## Appendix: Counting the states of Cr 3d⁵4s and 3d⁵4p

**Conventions.** Atomic units are used, with a fixed point nucleus of charge $Z$. The Hamiltonian is $H=H_0+H_{\rm res}$, where

$$H_0=\sum_i\left[\frac{p_i^2}{2}-\frac{Z}{r_i}+S(r_i)\right],\qquad H_{\rm res}=\sum_{i<j}\frac{1}{r_{ij}}-\sum_i S(r_i).$$

The screening potential $S(r)$ is central, spin-independent and the same for all electrons. Written without an argument, $S$ is the total spin quantum number. A configuration places $N_a$ electrons in each subshell $n_al_a$. Its degeneracy $g$ is the number of linearly independent antisymmetric states it contains, all of which have the same eigenvalue of $H_0$. If another configuration happens to share that eigenvalue, its states are counted separately.

Both configurations contain the closed subshells 1s²2s²2p⁶3s²3p⁶.

### An incorrect count

**This attempt is wrong, and so is its answer.**

1. A subshell $nl$ has $2l+1$ values of $m_l$ and two of $m_s$, hence $4l+2$ spin-orbitals.
2. The closed subshells contribute one state.
3. Each of the $N$ electrons in a subshell can take any of the $4l+2$ spin-orbitals, so the subshell contributes $(4l+2)^N$ states.
4. Therefore $g(3d^54s)=10^5\cdot 2$, or 200000, and $g(3d^54p)=10^5\cdot 6$, or 600000.

### The symptom

Steps 2 and 3 contradict each other. Applied to 1s², step 3 gives $2^2=4$ states, whereas step 2 assigns one state to every closed subshell. Two electrons in the two 1s spin-orbitals have one antisymmetric state, so step 2 is right.

### The faulty line

The fault is step 3. It counts ordered lists of spin-orbitals, as if the electrons were distinguishable and could share a spin-orbital. A list with a repeated entry gives a determinant with two equal rows, which vanishes. Lists that differ in order alone give the same determinant up to sign.

### The mended derivation

**Degeneracy.** The spin-orbitals $R_{nl}(r)Y_{lm_l}(\theta,\varphi)\chi_{m_s}$ of one subshell share one energy, because $S(r)$ is central and spin-independent. The nonzero Slater determinants, one for each set of distinct spin-orbitals, form a basis of the antisymmetric states. A subshell thus offers as many choices as there are subsets of $N_a$ spin-orbitals among $4l_a+2$. Choices in different subshells are independent, so

$$g=\prod_a\binom{4l_a+2}{N_a}.$$

A closed subshell contributes a factor 1. Choosing the occupied spin-orbitals also fixes the empty ones, hence $g(l^N)=g(l^{4l+2-N})$.

**Parity.** Inversion of all coordinates multiplies each spin-orbital by $(-1)^{l}$. Every determinant of the configuration therefore acquires the same factor,

$$\Pi=(-1)^{\sum_a N_al_a}.$$

Closed subshells contribute an even exponent, since $4l+2$ is even. The exponent from the open subshells is $5\cdot2+0=10$ for 3d⁵4s and $5\cdot2+1=11$ for 3d⁵4p.

**Check by terms.** Rotations of the orbital and spin coordinates mix spin-orbitals within a subshell alone. The states of a configuration therefore group into terms of dimension $(2L+1)(2S+1)$, and these dimensions add up to $g$, with repeated terms counted each time.

For d⁵, take the spin-up and spin-down electrons separately. Let S, P, D, F, G, H, I denote $L=0,\dots,6$. One d electron gives D, and two of equal spin give the antisymmetric combinations P + F. Five of equal spin give S, so four give the same $L$ as one, and three the same as two. Coupling the two groups yields:

- $M_S=5/2$: S
- $M_S=3/2$: D × D = S + P + D + F + G
- $M_S=1/2$: (P + F) × (P + F) = 2S + 2P + 4D + 3F + 3G + H + I

A term of spin $S$ appears once in each row with $0<M_S\le S$. Subtracting from each row the one above it leaves the terms:

| Spin | Terms of d⁵ | States |
|---|---|---|
| $S=5/2$ | S | 6 |
| $S=3/2$ | P, D, F, G | 96 |
| $S=1/2$ | S, P, 3D, 2F, 2G, H, I | 150 |

The sum is 252, equal to $\binom{10}{5}$. The 4s electron multiplies it by 2, the 4p electron by 6.

### Size of the error

| Configuration | Wrong $g$ | Correct $g$ | Parity |
|---|---|---|---|
| 3d⁵4s | 200000 | 504 | even |
| 3d⁵4p | 600000 | 1512 | odd |

Both wrong values are too large by the same factor,

$$\frac{10^5}{\binom{10}{5}}=5!\cdot\frac{10^5}{10\cdot9\cdot8\cdot7\cdot6},$$

which is 396.8. The factor $5!$, or 120, comes from counting orderings as different states. The remaining factor, 3.31, comes from lists with repeated spin-orbitals. Because the error is common to both configurations, it cancels in the ratio $g(3d^54p)/g(3d^54s)=3$, so a correct ratio does not reveal the slip.

Step 3 is compared with the correct count for a d subshell holding $N$ electrons, with the ordered lists free of repetition in between; the line for step 3 has meaning only at whole $N$. All three agree for $N=0$ and $N=1$, after which step 3 keeps growing tenfold with each electron, while the correct count peaks at $d^5$ and returns to 1 for the closed subshell. On the logarithmic scale, the gap between the two sets of points is the factor $N!$ from orderings, and the gap from the upper set to the line is the factor from repeated spin-orbitals.

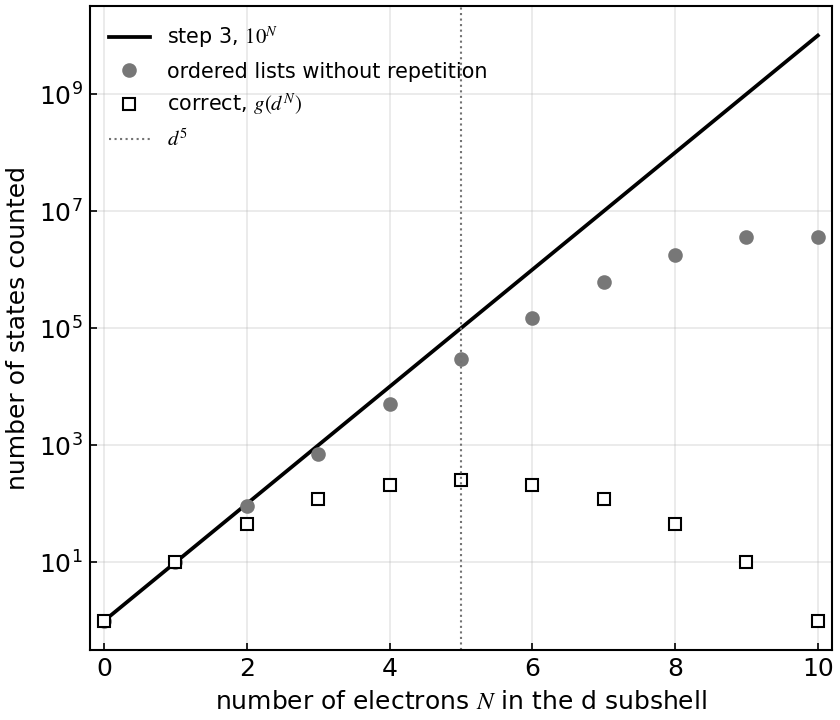

